# Ring exchange from the fourth-order $t/U$ expansion

## Premises

Take $N$ electrons on a finite bipartite lattice of $N$ sites, with one orbital per site and the Hubbard Hamiltonian

$$H=T+UD,\qquad T=-t\sum_{\langle ij\rangle}(K_{ij}+K_{ji}),\qquad D=\sum_i n_{i\uparrow}n_{i\downarrow}.\tag{1}$$

The operator $K_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}$ moves an electron from $j$ to $i$, and $D$ counts doubly occupied sites. Both $t$ and $U$ are positive. Each bond $\langle ij\rangle$ joins the two sublattices and is counted once. Spins are measured in units of $\hbar$.

At $t=0$ the ground space consists of the $2^N$ states with one electron per site. We identify these with spin states by writing the creation operators in a fixed site order. Let $P$ project on this spin space, and let $Q=1-P$. The next level lies at $U$, so by Weyl's inequality the lowest $2^N$ levels stay separate from the rest when the operator norm obeys $\|T\|<U/2$. We construct their Hamiltonian as a power series for $t/U\to0$.

Split $T=T_++T_0+T_-$ into the parts that change $D$ by $+1$, $0$ and $-1$. A hop out of the spin space creates a double occupancy, so $T_0P=T_-P=0$ and $PTP=0$.

## The effective Hamiltonian

Write the low-lying subspace as the image of the spin space under $\Omega=P+\chi$, with $\chi=Q\chi P$. Its invariance under $H$ means $H\Omega=\Omega h$ for an operator $h$ on the spin space. Projecting this equation with $P$ and with $Q$ gives

$$h=PT_-\chi,\qquad \chi=-GTP-GT\chi+G\chi h,\tag{2}$$

where $G$ equals $(UD)^{-1}$ on the range of $Q$ and zero on the spin space. Iteration in powers of $t$ yields

$$\chi_1=-\frac{T_+P}{U},\qquad \chi_2=\frac{\left(T_0T_++\tfrac12T_+^2\right)P}{U^2},\qquad \chi_3=-GT\chi_2+G\chi_1h_2 .$$

The factor $\tfrac12$ comes from the energy $2U$ of two double occupancies. Since $h_{n+1}=PT_-\chi_n$ selects the part of $\chi_n$ with $D=1$,

$$h_2=-\frac{A}{U},\qquad h_3=\frac{PT_-T_0T_+P}{U^2},\qquad h_4=\frac{A^2-B-\tfrac12C}{U^3},\tag{3}$$

with

$$A=PT_-T_+P,\qquad B=PT_-T_0^2T_+P,\qquad C=PT_-^2T_+^2P .$$

To make the transformation canonical, normalise it with $M=\Omega^\dagger\Omega=P+A/U^2+O(t^3/U^3)$. The operator $W=\Omega M^{-1/2}$ maps orthonormal spin states to orthonormal low-lying states, and

$$H_{\rm eff}=W^\dagger HW=M^{1/2}hM^{-1/2}$$

is Hermitian. Through fourth order it differs from $h$ by $[A,h_2]/(2U^2)$, which vanishes because $h_2$ is proportional to $A$.

Now let $N'$ count the electrons on one sublattice and set $\Gamma=(-1)^{N'}$. Each hop changes $N'$ by one, so $\Gamma T\Gamma=-T$, whereas $\Gamma D\Gamma=D$. Equation (2) then gives $\Gamma\chi(t)\Gamma=\chi(-t)$. On the spin space $\Gamma$ is a constant, so $h$, $M$ and $H_{\rm eff}$ are even in $t$. All odd orders therefore vanish on a bipartite lattice:

$$H_{\rm eff}=h_2+h_4+O(t^6/U^5).$$

## Second order

The operator that exchanges the spins at $i$ and $j$, and the projector on their singlet, are

$$X_{ij}=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12,\qquad \Pi_{ij}=\tfrac12(1-X_{ij})=\tfrac14-\mathbf S_i\cdot\mathbf S_j .$$

On the spin space the anticommutation relations give

$$K_{ij}K_{ji}=n_i-\sum_{\sigma\sigma'}c^\dagger_{i\sigma}c_{i\sigma'}c^\dagger_{j\sigma'}c_{j\sigma}=1-X_{ij}=2\Pi_{ij}.\tag{4}$$

The second hop in $A$ must undo the first, and each bond offers two directions. Hence

$$A=4t^2\sum_{\langle ij\rangle}\Pi_{ij},\qquad h_2=-\frac{4t^2}{U}\sum_{\langle ij\rangle}\Pi_{ij}.$$

For the next order we need one identity. Let $Z_{ij\ldots k}$ be the cyclic permutation that carries the spin at each listed site to the next. Three spins $\tfrac12$ have no totally antisymmetric state, so their antisymmetriser vanishes:

$$Z_{123}+Z_{123}^{-1}=\{X_{12},X_{23}\}=X_{12}+X_{23}+X_{13}-1.\tag{5}$$

Substituting $X=1-2\Pi$ turns this into

$$\{\Pi_{12},\Pi_{23}\}=\tfrac12\left(\Pi_{12}+\Pi_{23}-\Pi_{13}\right).\tag{6}$$

## Fourth order

Put $g=t^4/U^3$. To restore single occupancy, as many hops must enter each site as leave it. Four hops can do so by using one bond four times, two bonds twice each, or the four bonds of a loop once each.

Two bonds without a common site give no joint term. To see this, give each bond its own amplitude and set all amplitudes but these two to zero. The system then consists of two independent dimers, $\Omega$ and $M$ factorise, and $H_{\rm eff}$ is a sum of two dimer terms. Three kinds of connected cluster remain.

### One bond

Two electrons on two sites admit neither a second double occupancy nor a hop that conserves $D$. Thus $B=C=0$, and $A^2$ gives

$$h_4^{\rm bond}=16g\,\Pi_{12}.\tag{7}$$

### Two bonds with a common site

For the path 1–2–3 we collect the terms that contain both bonds. Three electrons cannot doubly occupy two sites, so $C=0$. The operator $A^2$ contributes $16t^4\{\Pi_{12},\Pi_{23}\}$.

In $B$, let the first hop be on bond 12. The second conserves $D$ and must be on bond 23. There are then two ways to finish.

1. The third hop reverses the second, and the fourth reverses the first. Bond 23 holds one or three electrons during the middle two hops, which together give a factor $t^2$. The contribution is $4t^4\Pi_{12}$.
2. The third hop is on bond 12 and the fourth on bond 23. The two directions of the first hop give $K_{23}K_{12}K_{32}K_{21}$ and $K_{32}K_{21}K_{23}K_{12}$. In each product the middle factors commute, and interchanging them gives $4\Pi_{23}\Pi_{12}$ by (4). The contribution is $8t^4\Pi_{23}\Pi_{12}$.

Adding the processes that start on bond 23 and using (6), we obtain

$$h_4^{\rm path}=g\left[(16-8)\{\Pi_{12},\Pi_{23}\}-4\Pi_{12}-4\Pi_{23}\right]=-4g\,\Pi_{13}.\tag{8}$$

The path couples its two end spins antiferromagnetically.

### A loop of four bonds

Number the sites 1 to 4 around the loop. The four hops must circulate in one sense. For one sense they are

$$p=K_{21},\qquad q=K_{32},\qquad r=K_{43},\qquad s=K_{14},$$

and the other sense gives the Hermitian conjugate. The term $A^2$ does not contribute, since each factor $A$ uses one bond twice.

Of the 24 time orders, 16 begin with hops on adjacent bonds. These have $D=1$ after two hops, belong to $B$ and carry weight 1. The other 8 begin on opposite bonds, belong to $C$ and carry weight $\tfrac12$. By (3), the contribution of this sense is $-gL$, where $L$ is the weighted sum of the 24 products.

We evaluate each product with Wick's theorem, taking the normal order with respect to the empty lattice. Each site is met by one creation and one annihilation operator. Their contraction is nonzero when the hop into the site precedes the hop out of it. It equates the spin labels of the two hops and so removes that site from the loop. A normal-ordered loop through the $m$ remaining sites permutes their spins cyclically, with the sign $(-1)^{m-1}$ of a cyclic permutation of $m$ fermions. For $m=1$ it is an occupation number, equal to 1.

The coefficient of each permutation is therefore the total weight of the time orders that allow the required contractions:

| Sites removed | Required time order | Total weight | Operator |
|---|---|---|---|
| none | any | $16+8/2=20$ | $-Z_{1234}$ |
| 2 | $p$ before $q$ | $10$ | $Z_{134}$ |
| 2, 3 | $p$ before $q$ before $r$ | $4$ | $-X_{14}$ |
| 2, 4 | $p$ before $q$, and $r$ before $s$ | $2+4/2=4$ | $-X_{13}$ |
| 2, 3, 4 | $p,q,r,s$ in this order | $1$ | $1$ |

In the second row, the interchange $p\leftrightarrow q$, $r\leftrightarrow s$ preserves the weights and reverses the condition, so half of the total weight remains. In the third row, each of the four positions of $s$ gives a start on adjacent bonds. In the fourth row, two of the six orders start on adjacent bonds and four on opposite bonds. Removing all four sites is impossible, because the first hop leaves a site that no hop has yet entered.

Summing over the rotated versions of each row gives

$$L=-20Z_{1234}+10\left(Z_{123}+Z_{124}+Z_{134}+Z_{234}\right)-4\sum_{i<j}X_{ij}+4,$$

where $i<j$ runs over all six pairs of the loop. In $L+L^\dagger$ each three-site cycle joins its inverse. Every pair lies in two triples, so by (5) these cycles sum to $2\sum_{i<j}X_{ij}-4$. With $Y_{ijkl}=Z_{ijkl}+Z_{ijkl}^{-1}$,

$$h_4^{\rm loop}=-g(L+L^\dagger)=g\Big[20\,Y_{1234}-12\sum_{i<j}X_{ij}+32\Big].\tag{9}$$

### The loop in spin operators

Take the anticommutator of (5) with $X_{34}$, and apply (5) again to the three-site products:

$$Y_{1234}+Y_{1243}=2X_{12}X_{34}+X_{13}+X_{14}+X_{23}+X_{24}-2 .$$

Add the same equation with labels 2 and 4 interchanged, and subtract the one with 2 and 3 interchanged. The terms $Y_{1243}$ and $Y_{1324}$ cancel, leaving

$$Y_{1234}=X_{12}X_{34}+X_{14}X_{23}-X_{13}X_{24}+X_{13}+X_{24}-1 .$$

Inserting $X_{ij}=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12$ gives

$$Y_{1234}=4R_{1234}+\sum_{i<j}\mathbf S_i\cdot\mathbf S_j+\tfrac14,\tag{10}$$

with the ring-exchange operator

$$R_{ijkl}=(\mathbf S_i\cdot\mathbf S_j)(\mathbf S_k\cdot\mathbf S_l)+(\mathbf S_i\cdot\mathbf S_l)(\mathbf S_j\cdot\mathbf S_k)-(\mathbf S_i\cdot\mathbf S_k)(\mathbf S_j\cdot\mathbf S_l).$$

Equation (9) becomes

$$h_4^{\rm loop}=g\Big[80R_{1234}-4\sum_{i<j}\mathbf S_i\cdot\mathbf S_j+1\Big].\tag{11}$$

## The square lattice

Take a periodic square lattice whose sides are even and at least six sites long, so that every loop of four bonds is a plaquette. We add (7), (8) and (11) to $h_2$.

- A nearest-neighbour pair receives $4t^2/U-16g$ from its bond and $-4g$ from each of two plaquettes.
- A diagonal pair receives $4g$ from each of two paths and $-4g$ from one plaquette.
- A pair two spacings apart along an axis receives $4g$ from one path.

There are two bonds, six paths and one plaquette per site, so the constant is $E_0=N[2(-t^2/U+4g)-6g+g]=N(-2t^2/U+3g)$. The result is

$$H_{\rm eff}=E_0+\sum_{n=1}^{3}J_n\sum_{\langle ij\rangle_n}\mathbf S_i\cdot\mathbf S_j+J_c\sum_{\square}R_{ijkl}+O(t^6/U^5),$$

$$\boxed{J_1=\frac{4t^2}{U}-\frac{24t^4}{U^3},\qquad J_2=J_3=\frac{4t^4}{U^3},\qquad J_c=\frac{80t^4}{U^3}.}$$

Here $\langle ij\rangle_n$ denotes $n$th neighbours, each pair and each plaquette is counted once, and $i,j,k,l$ run in order around the plaquette. The result holds for the Hamiltonian (1) at half filling, as an expansion in small $t/U$.

A fully polarised state allows no hop, by the Pauli principle, and must have zero energy. The result satisfies this condition, since $E_0/N+(J_1+J_2+J_3)/2+J_c/16=0$.

## Illustration: four dots in a semiconductor channel

Consider a model of four quantum dots at the corners of a square, holding four electrons and described by (1). Assume $t$ = 1 meV and $U$ = 20 meV. The one-electron hopping levels are $-2t,0,0,2t$, so $\|T\|=4t$ = 4 meV, which is less than $U/2$.

Each bond now belongs to one plaquette, and there are no third neighbours. The couplings are therefore

- $J_1=4t^2/U-20g$ = 0.1975 meV,
- $J_2=4g$ = 5.00 × 10⁻⁴ meV,
- $J_c=80g$ = 0.0100 meV.

Label the states by the spins $S_a$ and $S_b$ of the diagonals (1,3) and (2,4), and by the total spin $S$. Then $\sum_{i<j}X_{ij}=S(S+1)$, and the sum of $\Pi_{ij}$ over the four edges has the value

$$\nu=1-\tfrac12\left[S(S+1)-S_a(S_a+1)-S_b(S_b+1)\right].$$

The cycle $Z_{1234}$ interchanges the diagonals and reverses the order within one of them. For two triplets, the symmetry of the Clebsch–Gordan coefficients gives $Y_{1234}$ the eigenvalue $y=2(-1)^S$. For two singlets, the reversal gives $y=-2$. For one singlet and one triplet, $Z_{1234}^2=X_{13}X_{24}=-1$, so $y=0$. With $n_s$ the number of singlet diagonals, $h_2$ and (7)–(9) give

$$E=-\left(\frac{4t^2}{U}-16g\right)\nu-8g\,n_s+g\left[20y-12S(S+1)+32\right].$$

The table compares these levels with a numerical diagonalisation of (1) in the 36 states that have two electrons of each spin direction.

| $(S_a,S_b,S)$ | $E$ through fourth order | Second order (meV) | Through fourth order (meV) | Diagonalisation (meV) |
|---|---|---|---|---|
| (1,1,0) | $-12t^2/U+120g$ | -0.6000 | -0.5850 | -0.5857 |
| (1,1,1) | $-8t^2/U$ | -0.4000 | -0.4000 | -0.3998 |
| (0,0,0) | $-4t^2/U-8g$ | -0.2000 | -0.2010 | -0.2010 |
| (1,0,1), (0,1,1) | $-4t^2/U+16g$ | -0.2000 | -0.1980 | -0.1980 |
| (1,1,2) | $0$ | 0 | 0 | 0 |

The gap between the lowest singlet and the lowest triplet is

$$\Delta=\frac{4t^2}{U}-\frac{120t^4}{U^3}.$$

By (10), $R_{1234}$ equals $13/16$ in this singlet and $-7/16$ in this triplet. Ring exchange thus supplies $-\tfrac54J_c=-100g$, which is five sixths of the fourth-order correction, and the shift of $J_1$ supplies the remaining $-20g$.

The model's gap is 0.2000 meV at second order and 0.1850 meV through fourth order, against 0.1859 meV from the diagonalisation. The fourth-order terms reduce the error of the gap from 7.6 % to 0.48 %.

Compared with the diagonalisation, the second-order gap is too large and the gap through fourth order is too small, as the figure shows by plotting all three in units of $4t^2/U$ against $t$ at fixed $U$ = 20 meV. The fourth-order curve follows the initial quadratic fall of the diagonalisation closely. It departs visibly before $t$ reaches $U/8$ = 2.5 meV, the marked value at which the condition $\|T\|<U/2$ ceases to hold.

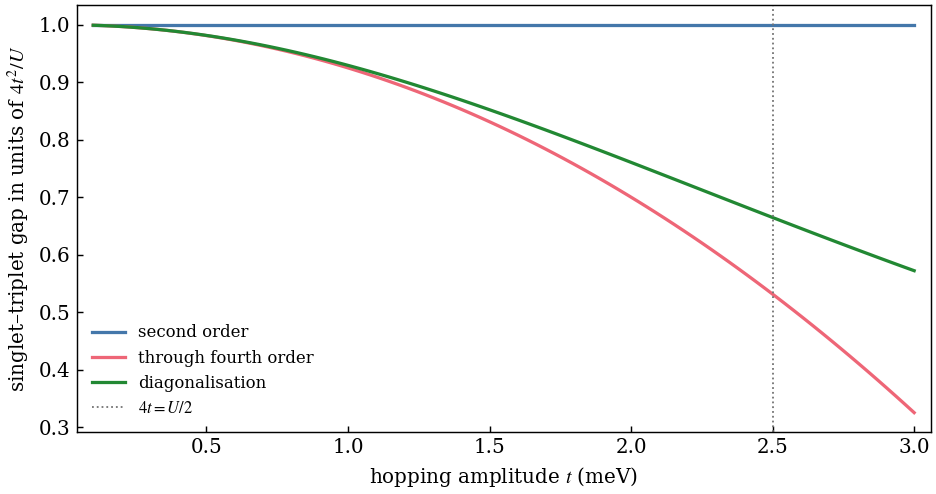

